# Noise measure and the best order of amplifier stages

Two amplifier stages in cascade give the same total gain in either order, but generally not the same noise. The problems below derive the quantity that decides the order and apply it to a common-source stage and a cascode stage at 60 GHz.

**Conventions and premises**

- The source has impedance $Z_0$ with a positive real part and temperature $T_0$ = 290 K. Its available noise power per unit bandwidth is $kT_0$.
- The available gain $G$ of a stage is the available signal power at its output divided by the available signal power of its source.
- The noise factor $F$ is the total available noise density at the output divided by the part that comes from the source at $T_0$. The noise figure is $10\log_{10}F$ in dB.
- $F$ and $G$ are linear ratios in every formula and refer to a single frequency.
- Every stage is linear, with $F>1$ and $G>1$. The noise of each stage is uncorrelated with that of the source and of the other stages.
- Each stage includes lossless matching networks such that its output impedance is $Z_0$ when it is fed from $Z_0$. Every stage in a chain therefore sees the source impedance $Z_0$, and its $F$ and $G$ do not depend on its position.

## Problem 1: Noise factor of two stages

Stage 1, with $F_1$ and $G_1$, feeds stage 2, with $F_2$ and $G_2$. Find the noise factor $F_{12}$ of the pair.

### Solution

By the definition of the noise factor, the available noise density at the output of stage 1 is

$$N_1=F_1G_1kT_0 .$$

Fed from a source at $T_0$, stage 2 would deliver $F_2G_2kT_0$. Of this, $G_2kT_0$ is amplified source noise, so the stage itself adds

$$N_{\mathrm{add},2}=(F_2-1)G_2kT_0 .$$

This added noise depends on the source impedance, which is still $Z_0$, and not on the noise that arrives at the input. In the cascade, stage 2 amplifies $N_1$ and adds its own part:

$$N_2=G_2N_1+N_{\mathrm{add},2}=F_1G_1G_2kT_0+(F_2-1)G_2kT_0 .$$

The original source accounts for $G_1G_2kT_0$ of this density. Division gives the Friis formula

$$F_{12}=F_1+\frac{F_2-1}{G_1}.$$

The excess noise $F_2-1$ of the second stage is divided by the gain in front of it. A good first stage must therefore do two things: add little noise itself and suppress the noise of what follows.

## Problem 2: Which stage goes first?

The two stages may be interchanged. Find a property of each single stage that decides which order has the lower noise factor.

### Solution

With stage 2 in front, the indexes in the Friis formula change places:

$$F_{21}=F_2+\frac{F_1-1}{G_2}.$$

Write $F_1=1+(F_1-1)$ and $F_2=1+(F_2-1)$, subtract, and collect the terms of each stage:

$$F_{12}-F_{21}=(F_1-1)\left(1-\frac1{G_2}\right)-(F_2-1)\left(1-\frac1{G_1}\right).$$

Each term still mixes the two stages. To separate them, take out the product of both brackets. It is positive because both gains exceed 1:

$$F_{12}-F_{21}=\left(1-\frac1{G_1}\right)\left(1-\frac1{G_2}\right)(M_1-M_2),$$

with the **noise measure**

$$M=\frac{F-1}{1-1/G}.$$

The sign of $F_{12}-F_{21}$ is the sign of $M_1-M_2$. The stage with the smaller noise measure belongs in front, and equal noise measures make the two orders equal.

Two consequences follow. If the gains are equal, the stage with the smaller $F$ has the smaller $M$ and goes first. If the gains differ, a stage with a larger $F$ can still have the smaller $M$, because a higher gain enlarges the denominator.

## Problem 3: A chain of identical stages

Connect $N$ identical stages, each with $F$ and $G$. Find the noise factor $F_{(N)}$ of the chain and its limit for $N\to\infty$.

### Solution

Repeated use of the Friis formula divides the excess noise of each stage by the gain in front of it. The stage with $n$ others before it contributes $(F-1)/G^n$:

$$F_{(N)}=1+(F-1)\sum_{n=0}^{N-1}\frac1{G^n}.$$

The geometric sum is $(1-G^{-N})/(1-G^{-1})$, so

$$F_{(N)}=1+M\left(1-\frac1{G^N}\right).$$

Because $G>1$, the last term vanishes in the limit:

$$F_{(\infty)}=1+M .$$

The noise measure is thus the excess noise factor of an infinite chain of identical stages.

The limit can be checked without the sum. One more identical stage in front of an infinite chain leaves an infinite chain, so its noise factor must satisfy

$$F_{(\infty)}=F+\frac{F_{(\infty)}-1}{G}.$$

Solving for $F_{(\infty)}-1$ gives $(F-1)/(1-1/G)=M$ again.

## Problem 4: Many different stages

A chain has $N$ stages with noise measures $M_i$ and gains $G_i>1$. Let $P_i=G_1G_2\cdots G_i$ be the gain up to and including stage $i$, with $P_0=1$.

(a) Express the noise factor of the chain through the $M_i$ and find a lower bound for it.

(b) Find the order with the lowest noise factor.

(c) Show that a fixed block behind the chain does not change this order.

### Solution

**(a)** The Friis formula for the chain is

$$F-1=\sum_{i=1}^{N}\frac{F_i-1}{P_{i-1}}.$$

Insert $F_i-1=M_i(1-1/G_i)$ and use $P_i=P_{i-1}G_i$:

$$F-1=\sum_{i=1}^{N}M_i\left(\frac1{P_{i-1}}-\frac1{P_i}\right).$$

Each bracket is positive. In the sum of the brackets, neighbouring terms cancel and $1-1/P_N$ remains. Replacing every $M_i$ by the smallest one, $M_{\min}$, therefore gives

$$F\ge 1+M_{\min}\left(1-\frac1{P_N}\right).$$

The bound contains the total gain and the best noise measure, but not the number of stages.

**(b)** Take two neighbours $a$ and $b$ with gain $P$ in front of them. Interchanging them changes neither $P$ nor the gain $PG_aG_b$ behind them, so the contributions of all other stages stay the same. The result of Problem 2, divided by $P$, gives the change:

$$F_{\ldots ab\ldots}-F_{\ldots ba\ldots}=\frac1P\left(1-\frac1{G_a}\right)\left(1-\frac1{G_b}\right)(M_a-M_b).$$

If the noise measures do not rise, or stay level, all along the chain, then somewhere a stage stands directly before one with a smaller $M$. Interchanging these two lowers $F$, so the original order was not the best. Since the number of orders is finite, a best one exists, and it must have

$$M_1\le M_2\le\cdots\le M_N .$$

Stages with equal $M$ may be interchanged without a change in $F$.

**(c)** A fixed block with noise factor $F_\mathrm{r}$, fed from $Z_0$, adds $(F_\mathrm{r}-1)/P_N$. The product $P_N$ does not depend on the order of its factors. The block raises the noise factor of every order by the same amount and leaves the ranking unchanged.

## Problem 5: Common-source or cascode first at 60 GHz?

A low-noise amplifier in a model 28 nm CMOS process needs one common-source stage and one cascode stage. The following data at 60 GHz are assumed and include the matching networks:

- common-source: noise figure 3.5 dB, available gain 4 dB;
- cascode: noise figure 4.2 dB, available gain 10 dB.

Which stage should come first, and what does the choice gain?

### Solution

Convert the decibel values with $F=10^{\mathrm{NF}/10}$ and $G=10^{G_\mathrm{dB}/10}$, then form $M$:

| Quantity | Common-source | Cascode |
|---|---:|---:|
| $F$ | 2.24 | 2.63 |
| $G$ | 2.51 | 10 |
| $1-1/G$ | 0.602 | 0.900 |
| $M$ | 2.06 | 1.81 |
| infinite chain, $10\log_{10}(1+M)$ in dB | 4.85 | 4.49 |

The common-source stage has the lower noise figure, but the cascode has the lower noise measure. **The cascode goes first.**

The Friis formula confirms this directly. The equivalent noise temperature $T_\mathrm{e}=(F-1)T_0$ is the source temperature that would produce the added noise in a noiseless amplifier of the same gain.

| Order | $F$ | Noise figure in dB | $T_\mathrm{e}$ in K |
|---|---:|---:|---:|
| common-source, then cascode | 2.89 | 4.61 | 547 |
| cascode, then common-source | 2.75 | 4.40 | 509 |

Putting the cascode first lowers the noise figure by 0.206 dB at the same total gain.

The two parts of the Friis formula show where the advantage comes from. With the cascode in front, the first-stage noise factor is higher by 0.392. The contribution of the second stage, however, falls from 0.649 to 0.124, a saving of 0.525. The saving exceeds the cost.

These values belong to the assumed stages. The next problem finds how far the stage data may move before the decision changes.

## Problem 6: Break-even points and the following receiver

Keep the model stages of Problem 5.

(a) Above which gain of the common-source stage, at unchanged noise figure, should that stage come first?

(b) Above which noise figure of the cascode, at unchanged gain, should the common-source stage come first?

(c) The amplifier feeds a receiver block with an assumed noise figure of 12 dB for source impedance $Z_0$. Find the total noise figure for both orders.

(d) How close is the better pair to the lower bound of Problem 4?

### Solution

Use the subscripts cs for common-source and cc for cascode.

**(a)** At break-even the noise measures are equal:

$$\frac{F_\mathrm{cs}-1}{1-1/G_\mathrm{cs}^*}=M_\mathrm{cc}
\quad\Longrightarrow\quad
G_\mathrm{cs}^*=\frac{M_\mathrm{cc}}{M_\mathrm{cc}-(F_\mathrm{cs}-1)} .$$

The denominator is positive for the present data. The result is $G_\mathrm{cs}^*$ = 3.16, or 5.00 dB. Since $M_\mathrm{cs}$ falls as $G_\mathrm{cs}$ rises, a common-source stage with more gain than this belongs in front. The assumed stage lies 1.00 dB below the threshold.

The noise figure of the pair is plotted for both orders against the common-source gain, with the common-source noise figure fixed at 3.5 dB and the cascode at a noise figure of 4.2 dB and a gain of 10 dB. With the cascode first it does not depend on this gain, whereas with the common-source stage first it falls steadily. The curves cross at 5.00 dB, and beyond this gain the common-source stage belongs in front.

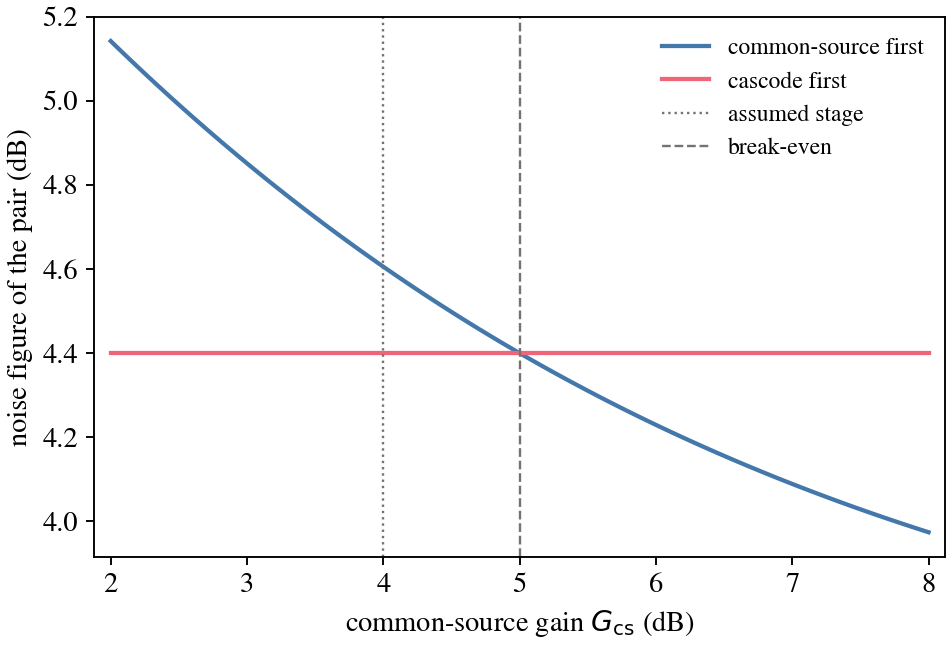

**(b)** Now the noise factor of the cascode is the unknown:

$$F_\mathrm{cc}^*=1+M_\mathrm{cs}\left(1-\frac1{G_\mathrm{cc}}\right).$$

This gives $F_\mathrm{cc}^*$ = 2.85, or a noise figure of 4.55 dB. A noisier cascode with the same gain should come second.

**(c)** The receiver block adds

$$\frac{F_\mathrm{r}-1}{G_\mathrm{cs}G_\mathrm{cc}}$$

to either noise factor, which is 0.591. The total noise figure is 5.41 dB with the common-source stage first and 5.24 dB with the cascode first. The difference between the noise factors is unchanged. Its value in decibels shrinks to 0.170 dB, because the same difference now stands on a larger total.

**(d)** The smallest noise measure is $M_\mathrm{cc}$, and the total gain is $G_\mathrm{cs}G_\mathrm{cc}$. The bound is

$$F_\mathrm{bound}=1+M_\mathrm{cc}\left(1-\frac1{G_\mathrm{cs}G_\mathrm{cc}}\right),$$

which corresponds to 4.38 dB. The cascode-first pair lies 0.0235 dB above it. Since the bound rises with total gain, no chain built from these two stage types with at least the gain of the pair can have a noise figure below 4.38 dB.

For the assumed stages, the decision is therefore to place the cascode first and the common-source stage second. It reverses if the common-source gain rises above the threshold in (a), or if the cascode noise figure rises above the threshold in (b), with the other stage data unchanged.